Two staggered constrictions: composing scattering matrices when a closed mode couples them

PROBLEM

A hard-wall wire of width W = 40 nm lies along x in a two-dimensional electron gas, with 0 < y < W. The gas is a model semiconductor with an assumed effective mass m = 0.07 mₑ. Two thin partitions stand across the wire, a distance L = 10 nm apart. Partition A, at x = 0, blocks the upper half W/2 < y < W. Partition B, at x = L, blocks the lower half 0 < y < W/2. Each leaves a constriction of width W/2. In its blocked half a partition has the potential g δ(x − x_j), with an assumed strength g = 0.2 eV nm and x_j the position of the partition. In its open half the potential is zero.

Electrons arrive from the left with energy E = 11 meV, measured from the potential in the open wire. The model keeps the transverse modes n = 1 and n = 2.

(a) Derive the rule that composes the two partitions, and find the transmission probability T and the zero-temperature linear conductance G.
(b) Find T when the closed mode is dropped between the partitions, and compare the two results as L → 0.
(c) Find how much of the current the closed mode carries between the partitions.
(d) Compare the rounding errors of the composition rule and of a transfer-matrix product, for mode 2 and for mode N = 30, each treated as a single channel.

Conventions: the time factor is exp(−iEt/ħ). Amplitudes are wave amplitudes, not scaled by the velocity. Unprimed r and t belong to incidence from the left, primed ones to incidence from the right. Electrons do not interact, and spin gives a factor of two.

SOLUTION

1. Modes

Expand the wave function as ψ(x,y) = Σₙ ψₙ(x) √(2/W) sin(nπy/W). Away from the partitions ψₙ″ + kₙ²ψₙ = 0, with

kₙ² = 2mE/ħ² − (nπ/W)².

The thresholds are E₁ = ħ²π²/(2mW²) = 3.36 meV and E₂ = 4E₁ = 13.4 meV. The energy E lies between them, so mode 1 is open and mode 2 is closed:

k₁ = 0.118 nm⁻¹
k₂ = iκ₂, κ₂ = 0.0668 nm⁻¹

With κ₂ > 0, exp(ik₂x) decays to the right.

2. One partition

Integrating the Schrödinger equation across a partition gives a jump of the derivative, ψₙ′(+) − ψₙ′(−) = Σₘ Γₙₘψₘ. Here Γ = γC, where C is the overlap of the modes in the blocked half and

γ = 2mg/ħ² = 0.367 nm⁻¹.

For partition A,

C₁₁ = C₂₂ = 1/2
C₁₂ = (2/W) ∫ sin(πy/W) sin(2πy/W) dy from W/2 to W = −s, with s = 4/(3π).

For partition B the blocked half is the other one. The modes are orthogonal over the full width, so C₁₂ = +s.

Let K = diag(k₁, k₂). Continuity gives 1 + r = t, and the jump gives iKt − iK(1 − r) = Γt. Eliminating r,

t = (1 + Y)⁻¹, r = t − 1, Y = (i/2)K⁻¹Γ.

With α = γ/(2k₁) = 1.55 and β = γ/(2κ₂) = 2.75, the matrices, written row by row, are

Y_A = [ iα/2, −iαs ; −βs, β/2 ]
Y_B = [ iα/2, +iαs ; +βs, β/2 ]

Inverting 1 + Y_A gives

t_A = (1/Δ) [ 1 + β/2, iαs ; βs, 1 + iα/2 ]
Δ = (1 + iα/2)(1 + β/2) − iαβs².

Changing the sign of s gives t_B. Each partition is symmetric under reflection in x about its own plane, so r′ = r and t′ = t for each. Partition A alone transmits |t_A,11|² = 0.830.

3. Composition

Let a be the incident amplitudes at A. Let c be the right-going amplitudes just behind A, and d the left-going ones at the same plane. Propagation over the gap multiplies by

P = diag(exp(ik₁L), exp(−κ₂L)), with exp(−κ₂L) = 0.513.

The wave c reaches B as Pc, is reflected as r_B P c, and returns to A as d = P r_B P c. At A, c = t_A a + r_A′ d. Solving for c,

c = D⁻¹ t_A a, D = 1 − r_A′ P r_B P.

The outgoing waves are t_B P c on the right and r_A a + t_A′ d on the left. Hence

t = t_B P D⁻¹ t_A
r = r_A + t_A′ P r_B P D⁻¹ t_A.

Assign the gap to the second scatterer by writing t₂ = t_B P, r₂ = P r_B P, t₂′ = P t_B′ and r₂′ = r_B′. With index 1 for partition A, this is the star product:

t = t₂ (1 − r₁′r₂)⁻¹ t₁
r = r₁ + t₁′r₂ (1 − r₁′r₂)⁻¹ t₁
t′ = t₁′ (1 − r₂r₁′)⁻¹ t₂′
r′ = r₂′ + t₂ (1 − r₁′r₂)⁻¹ r₁′t₂′

The last two lines follow from the same elimination with a wave incident from the right.

The rule is associative. For a chain of three scatterers, the two groupings eliminate the same inner amplitudes from the same linear equations in a different order. The solution is the same whenever the inverses exist.

4. Current conservation

The current through a cross-section is (ħ/m) Σₙ Im(ψₙ*ψₙ′), where the prime on ψₙ is a derivative. It is constant in x between partitions. Across a partition it changes by (ħ/m) Im(ψ†Γψ), which vanishes because Γ is Hermitian. For the two kinds of mode,

open: Im(ψₙ*ψₙ′) = kₙ(|cₙ|² − |dₙ|²)
closed: Im(ψₙ*ψₙ′) = 2κₙ Im(cₙ*dₙ).

A closed mode therefore carries current if Im(cₙ*dₙ) ≠ 0, which requires both its decaying and its growing part. Outside the partitions one part is present, and it carries none. The unitary object is thus the block of the open modes in the outer leads, after amplitudes are scaled by √kₙ. The larger matrix that includes closed modes need not be unitary. With one open mode, unitarity requires |r₁₁|² + |t₁₁|² = 1.

5. Numbers for (a)

For a unit wave incident in mode 1, the amplitudes behind A are:

c₁: real part 0.654, imaginary part −0.530
c₂: real part 0.651, imaginary part −0.393
d₁: real part 0.352, imaginary part −0.200
d₂: real part −0.271, imaginary part 0.0584

The composition rule then gives

T = |t₁₁|² = 0.467
R = |r₁₁|² = 0.533

and the two add up to 1. With reflectionless reservoirs, the Landauer formula gives

G = (2e²/h) T = 3.62 × 10⁻⁵ A/V.

6. Dropping the closed mode in the gap, for (b)

Replace exp(−κ₂L) by zero in P. The matrices reduce to numbers. With τ = t_A,11 = t_B,11,

t₁₁ = τ² exp(ik₁L) / [1 − (τ − 1)² exp(2ik₁L)].

This gives T = 0.660, compared with 0.467 when the closed mode is kept. In this model the evanescent coupling lowers the transmission.

The limit L → 0 shows which result is right. There P = 1, and the full rule gives

t⁻¹ = t_A⁻¹ [1 − (t_A − 1)(t_B − 1)] t_B⁻¹ = t_A⁻¹ + t_B⁻¹ − 1 = 1 + Y_A + Y_B.

The off-diagonal parts cancel, leaving diag(1 + iα, 1 + β). The two half-partitions have merged into one uniform barrier across the wire, which does not mix modes. Its transmission is

T(L → 0) = 1/(1 + α²) = 0.294.

The reduced formula gives t₁₁ = τ/(2 − τ) instead, hence T = 0.550. It misses the merging of the partitions, because that depends on mode 2 passing between them.

How far apart must the partitions stand before the closed mode can be dropped between them? The plot shows T against L from both formulas, with E = 11 meV, W = 40 nm, g = 0.2 eV nm and m = 0.07 mₑ held fixed. The curves start at the two different limits for L → 0 and come together over a few decay lengths 1/κ₂ = 15.0 nm, while the oscillation from mode 1 remains.

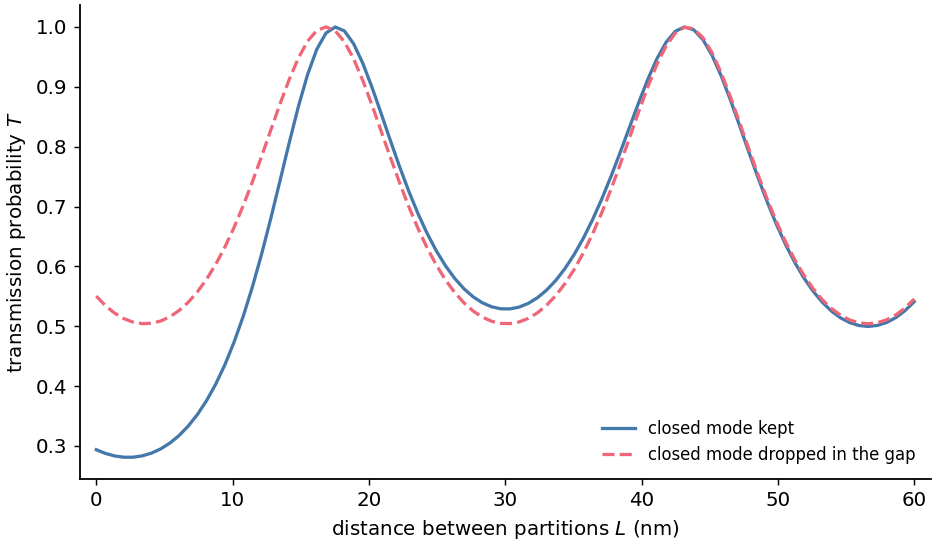

7. Current in the gap, for (c)

Divide the current by the incident one, which is proportional to k₁:

mode 1: |c₁|² − |d₁|² = 0.544
mode 2: (2κ₂/k₁) Im(c₂*d₂) = −0.0772

Their sum is T. The negative sign means that the closed mode carries current backwards. In the gap, mode 1 carries more forward current than finally leaves on the right.

8. Rounding errors, for (d)

A transfer matrix M maps the right- and left-going amplitudes on the left of a scatterer to those on its right. With no wave incident from the right, elimination of the reflected wave gives

t = M₁₁ − M₁₂M₂₂⁻¹M₂₁.

The gap contributes Q = diag(P, P⁻¹), which contains exp(+κL). For a set of modes with at least one closed, the ratio of the largest to the smallest singular value of Q is exp(2κ_max L), where κ_max is the largest decay constant kept.

To see what this does to t, take one closed channel n by itself. Both partitions have Γₙₙ = γ/2. Put b = γ/(4κₙ) and q = exp(−κₙL). The matching conditions give, for each partition, the matrix [ 1 − b, −b ; b, 1 + b ]. The product with diag(q, 1/q) in the middle has determinant 1 and

M₁₁ = (1 − b)²q − b²/q
M₂₂ = (1 + b)²/q − b²q
t = 1/M₂₂.

Thus the formula for t subtracts numbers of order 1/q to obtain a result of order q. Rounding M₁₁ to double precision can leave an error u|M₁₁|, with u = 2^(−53) = 1.11 × 10⁻¹⁶. Relative to t this error is

u|M₁₁M₂₂| → u b²(1 + b)² exp(2κₙL) for large κₙL.

Apart from the prefactor b²(1 + b)², the precision is gone once exp(2κₙL) reaches 1/u, that is, at L = ln(1/u)/(2κₙ).

Mode 2:
  this length is 275 nm
  relative error at the given L: 4.03 × 10⁻¹⁵

Mode N = 30:
  κ_N = 2.35 nm⁻¹
  this length is 7.81 nm
  relative error at the given L: 49

For mode N the possible error exceeds the result itself, although the partitions are 10 nm apart.

The star product gives the same t in the form

t = q / [(1 + b)²(1 − ρ²q²)], ρ = −b/(1 + b).

Since ρ² < 1 and q ≤ 1, the bracket 1 − ρ²q² is at least (1 + 2b)/(1 + b)². No growing exponential appears, and none has to cancel. For mode N the result is t = 5.66 × 10⁻¹¹.

With coupled modes the rule likewise contains P but not P⁻¹. What remains to be watched is the inverse of D, which fails if r_A′ P r_B P has an eigenvalue 1. In the two-mode problem above |det D| = 0.951, so D is invertible.

RESULT

T = 0.467 and G = 3.62 × 10⁻⁵ A/V for the assumed mass and partition strength, with two modes kept.